\section*{Clearing time of an oxide under a flux boundary layer}

\subsection*{Set-up and conventions}

I take a solder bump covered by a uniform oxide film of initial thickness $h_0$ and wetted by a thin dip flux. The activator in the flux attacks the outer face of the oxide. Between that face and the well-mixed flux lies a stagnant layer of fixed thickness $\delta$, which the activator crosses by diffusion with a constant coefficient $D$. I want the time $t_c$ at which the oxide thickness reaches zero.

My conventions are these.
\begin{itemize}
\item The coordinate $x$ starts at the oxide face and points into the flux, so the layer is $0<x<\delta$. It moves with the face as the oxide recedes.
\item The activator concentration $c(x,t)$ counts molecules per volume. At the outer edge $c(\delta,t)=c_b$, and at the face I write $c(0,t)=c_s(t)$.
\item $V_{ox}$ is the oxide volume per formula unit, and $n_a$ is the number of activator molecules used per formula unit removed. A molar volume together with a molar concentration gives the same product $V_{ox}c_b$.
\item The rate constant $k$, a velocity, counts activator: $k c_s$ molecules are used per area and time. If a constant $k'$ counts oxide formula units instead, then $k=n_a k'$.
\end{itemize}

One unit of area carries $h_0/V_{ox}$ formula units of oxide. Clearing therefore uses $n_a h_0/V_{ox}$ activator molecules per area, and $t_c$ is fixed by
\begin{equation}
\int_0^{t_c} k\,c_s(t)\,dt=\frac{n_a h_0}{V_{ox}} .
\label{eq:demand}
\end{equation}
The result I am after is
\begin{equation}
t_c=\frac{n_a h_0}{V_{ox}c_b}\left(\frac1k+\frac{\delta}{D}\right).
\label{eq:result}
\end{equation}

For numbers I use a model bump with an oxide of 4 nm. The other parameters are assumed: $V_{ox}$ = 0.035 nm$^3$, $n_a$ = 4, $c_b$ = 0.3 nm$^{-3}$, $k$ = 2 $\mu$m/s, $D$ = 1.5 $\mu$m$^2$/s and $\delta$ = 1 $\mu$m. The times below belong to this model.

\subsection*{First derivation: two steps in series}

Here I let the concentration profile be steady from the start. I find the activator flux first and then integrate the loss of oxide.

In a steady layer no activator accumulates between any two planes. The flux $J$ towards the oxide is then the same at every $x$. Since $c$ rises with $x$, Fick's law gives this inward flux as
\begin{equation}
J=D\,\frac{dc}{dx}.
\end{equation}
With $J$ and $D$ constant, I integrate from the face to the outer edge:
\begin{equation}
c_b-c_s=\int_0^{\delta}\frac{J}{D}\,dx=\frac{J\delta}{D}.
\label{eq:drop}
\end{equation}
What arrives at the face is used there, so $J=k c_s$, or
\begin{equation}
c_s=\frac{J}{k}.
\label{eq:face}
\end{equation}
Adding \eqref{eq:drop} and \eqref{eq:face} removes the unknown face concentration:
\begin{equation}
c_b=J\left(\frac1k+\frac{\delta}{D}\right),
\qquad
J=\frac{c_b}{1/k+\delta/D}.
\label{eq:flux}
\end{equation}
The two terms in the bracket act as resistances in series, one for the attack and one for the diffusion.

Next I turn the flux into a recession rate. Per area and time, $J/n_a$ formula units leave the film, and each takes the volume $V_{ox}$ with it:
\begin{equation}
\frac{dh}{dt}=-\frac{V_{ox}J}{n_a}.
\label{eq:recession}
\end{equation}
Nothing on the right depends on $h$ or $t$. The thickness therefore falls linearly,
\begin{equation}
h(t)=h_0-\frac{V_{ox}}{n_a}\,\frac{c_b\,t}{1/k+\delta/D},
\end{equation}
and setting $h(t_c)=0$ gives \eqref{eq:result}.

I find it useful to split off the length
\begin{equation}
\ell=\frac{n_a h_0}{V_{ox}c_b},
\qquad
t_c=\ell\left(\frac1k+\frac{\delta}{D}\right).
\label{eq:length}
\end{equation}
A column of flux of height $\ell$ at concentration $c_b$ holds the activator that clearing uses. For the model bump $\ell$ = 1.52 $\mu$m, the flux is $J$ = 257 nm$^{-2}$ s$^{-1}$, and the clearing time is $t_c$ = 1.78 s. Diffusion supplies 57.1\,\% of the total resistance.

The series form also shows what a more reactive activator can gain. As $k\to\infty$ with the other parameters held, $t_c$ tends to $\ell\delta/D$, which is 1.02 s here. Doubling $k$ brings the model time down to 1.40 s, which is more than half of the original time because the diffusion term stays in place.

The clearing time flattens towards $\ell\delta/D$ once $k$ is well above $D/\delta$. The plot shows $t_c$ against $k$ together with its two terms, with $\ell$ = 1.52 $\mu$m, $D$ = 1.5 $\mu$m$^2$/s and $\delta$ = 1 $\mu$m held fixed. The terms cross at $k=D/\delta$ = 1.50 $\mu$m/s, where $t_c$ is twice either of them.

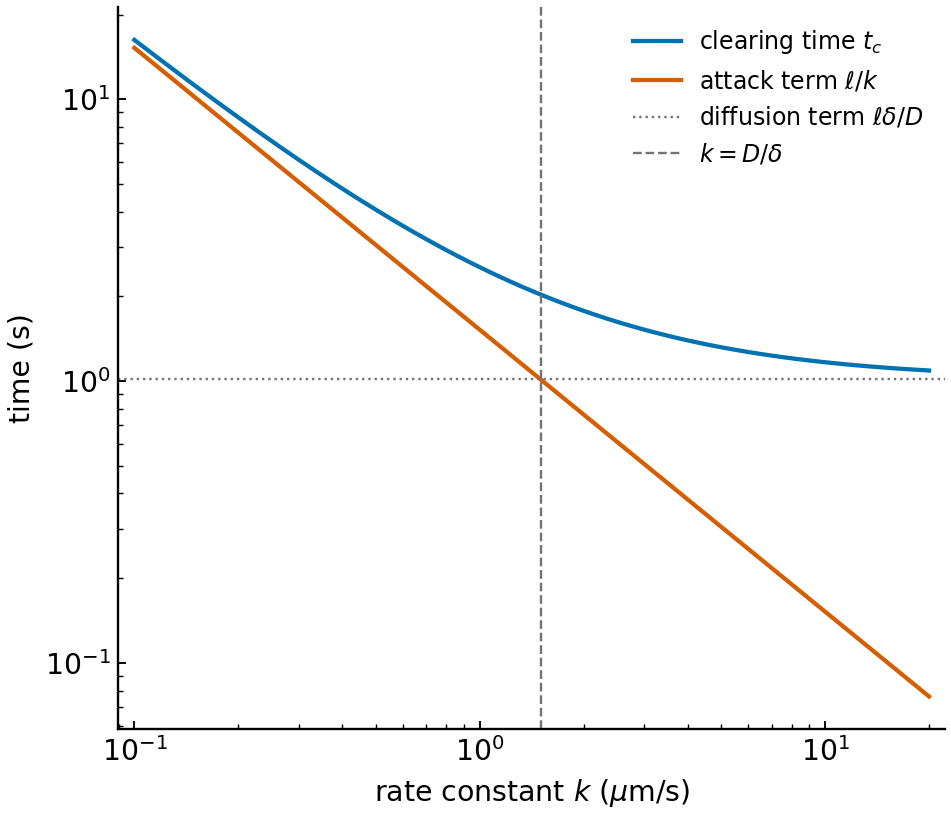

\subsection*{Second derivation: a weighted balance in time}

Now I start from the time-dependent diffusion equation and never solve for the flux through the layer. The idea is to weight each activator molecule by a function of its position, chosen so that the balance contains the known edge concentration and the wanted consumption, and nothing else at the boundaries.

The problem in the layer is
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},
\qquad
D\left.\frac{\partial c}{\partial x}\right|_{0}=k\,c_s,
\qquad
c(\delta,t)=c_b .
\label{eq:pde}
\end{equation}
For a time-independent weight $\varphi(x)$ I define the weighted stock per area,
\begin{equation}
A(t)=\int_0^{\delta}\varphi(x)\,c(x,t)\,dx .
\end{equation}
I differentiate in time, insert the diffusion equation and integrate by parts twice:
\begin{equation}
\frac{dA}{dt}
=D\left[\varphi\,\frac{\partial c}{\partial x}-\varphi'\,c\right]_0^{\delta}
+D\int_0^{\delta}\varphi''\,c\,dx .
\label{eq:parts}
\end{equation}

Three demands fix the weight. First, $\varphi''=0$ removes the integral, which would need the whole profile. Second, $\varphi(\delta)=0$ removes the unknown gradient at the outer edge. Third, I want the face terms to add up to $-k c_s$, the rate at which the oxide uses activator. With the boundary condition at the face these terms are
\begin{equation}
-\varphi(0)\,k\,c_s+D\,\varphi'(0)\,c_s ,
\end{equation}
so the third demand reads $k\varphi(0)-D\varphi'(0)=k$. The first two give $\varphi=B(\delta-x)$, and the third gives $B(k\delta+D)=k$. Hence
\begin{equation}
\varphi(x)=\frac{k(\delta-x)}{D+k\delta}.
\label{eq:weight}
\end{equation}

The one term left in \eqref{eq:parts} comes from the outer edge. It is $-D\varphi'(\delta)c_b$, with $\varphi'=-k/(D+k\delta)$. The balance becomes
\begin{equation}
\frac{dA}{dt}=\frac{Dk}{D+k\delta}\,c_b-k\,c_s(t).
\label{eq:balance}
\end{equation}
I integrate from $0$ to $t_c$ and replace the consumption by the demand \eqref{eq:demand}:
\begin{equation}
\frac{n_a h_0}{V_{ox}}
=\frac{Dk}{D+k\delta}\,c_b\,t_c+A(0)-A(t_c).
\label{eq:master}
\end{equation}
This holds for any initial profile. If the weighted stock is the same at the beginning and at the end, $A(0)=A(t_c)$, then
\begin{equation}
t_c=\frac{n_a h_0}{V_{ox}c_b}\,\frac{D+k\delta}{Dk}
=\frac{n_a h_0}{V_{ox}c_b}\left(\frac1k+\frac{\delta}{D}\right),
\end{equation}
which is \eqref{eq:result} again. A layer that starts with a steady profile meets this condition, because its $c$, and with it $A$, does not change.

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes take a flat film of uniform thickness, a fixed layer $\delta$, constant $D$, $c_b$ and $n_a$, and first-order attack with the same $k$ until the last of the oxide is gone. Both leave out a reverse reaction, any effect of the products on $k$ or $D$, and flow normal to the face in the moving coordinate.

\paragraph{First route.} It assumes a steady profile at every moment from $t=0$. That premise makes the flux equal at all planes, and it enters at \eqref{eq:drop}. The storage of activator in the layer never appears, so this route cannot say what another starting profile would do.

\paragraph{Second route.} It assumes the diffusion equation and its two boundary conditions, and it needs equality of one number, $A$, at two times. It keeps the storage term, so I can use it to test the premise of the first route.

Suppose the freshly dipped flux has $c=c_b$ throughout the layer at $t=0$. The steady profile for \eqref{eq:pde} is
\begin{equation}
c_{\infty}(x)=c_b\,[1-\varphi(x)].
\end{equation}
It is linear, equals $c_b$ at $x=\delta$, and at the face both $D\,dc_\infty/dx$ and $k c_\infty$ equal $Dk c_b/(D+k\delta)$.

I claim that $c_\infty\le c\le c_b$ at all later times. The difference $u=c-c_\infty$ obeys the diffusion equation, starts at $c_b\varphi\ge0$ and vanishes at $x=\delta$. By the maximum principle a negative minimum of $u$ would have to lie at the face. There a minimum needs $\partial u/\partial x\ge0$, while the boundary condition gives $\partial u/\partial x=ku/D<0$. So $u\ge0$. The difference $w=c_b-c$ starts at zero and vanishes at $x=\delta$. At the face it obeys $\partial w/\partial x=-k(c_b-w)/D$, which is negative wherever $w<0$, and the same argument gives $w\ge0$.

The bounds on $c$ put $A(0)-A(t_c)$ between zero and
\begin{equation}
\int_0^{\delta}\varphi\,(c_b-c_\infty)\,dx
=c_b\int_0^{\delta}\varphi^2\,dx
=\frac{c_b k^2\delta^3}{3(D+k\delta)^2}.
\end{equation}
Dividing by $Dk c_b/(D+k\delta)$ turns this into a time. With $t_*$ for the right side of \eqref{eq:result}, equation \eqref{eq:master} gives
\begin{equation}
t_*-\tau\le t_c\le t_*,
\qquad
\tau=\frac{k\delta^3}{3D(D+k\delta)}.
\label{eq:bounds}
\end{equation}
A uniformly filled layer thus clears the oxide no later than the formula says, and earlier by at most $\tau$. For the model bump $\tau$ = 0.127 s, so the time lies between 1.65 s and 1.78 s.

\paragraph{Fixed edge concentration.} If the edge concentration is a function $c_e(t)$, the steps to \eqref{eq:master} still hold with $c_b t_c$ replaced by $\int_0^{t_c}c_e\,dt$. A dip film of depth $H$ that starts at $c_b$ and receives no fresh activator holds $c_bH$ molecules per area. It can clear a flat oxide under it only if $\ell\le H$, and once the oxide is cleared it has lost the fraction $\ell/H$ of its activator. For a film of 20 $\mu$m this loss is 7.62\,\%. The constant $c_b$ in both routes means that this loss is made good at the edge of the layer.

\paragraph{Flat geometry.} On a spherical bump of radius $a$, I keep $k c_s$ as the consumption per area of bump and neglect the change of $a$ during clearing. The steady inward flux at radius $r$ is then $Ja^2/r^2$, and \eqref{eq:drop} becomes
\begin{equation}
c_b-c_s=\int_a^{a+\delta}\frac{Ja^2}{Dr^2}\,dr
=\frac{J\delta}{D}\,\frac{a}{a+\delta}.
\end{equation}
The flat formula overstates the diffusion resistance by the factor $1+\delta/a$. With $a$ = 40 $\mu$m the steady model time changes from 1.778 s to 1.753 s.

\paragraph{No flow in the moving coordinate.} The face recedes at $v=V_{ox}J/n_a$ by \eqref{eq:recession}. If the liquid stays at rest while the face recedes, the moving coordinate sees an extra flux of size at most $v c_b$. Its ratio to the flux $J$ is
\begin{equation}
\frac{v c_b}{J}=\frac{V_{ox}c_b}{n_a},
\end{equation}
which is 0.26\,\% for the model bump. Both routes set this term to zero.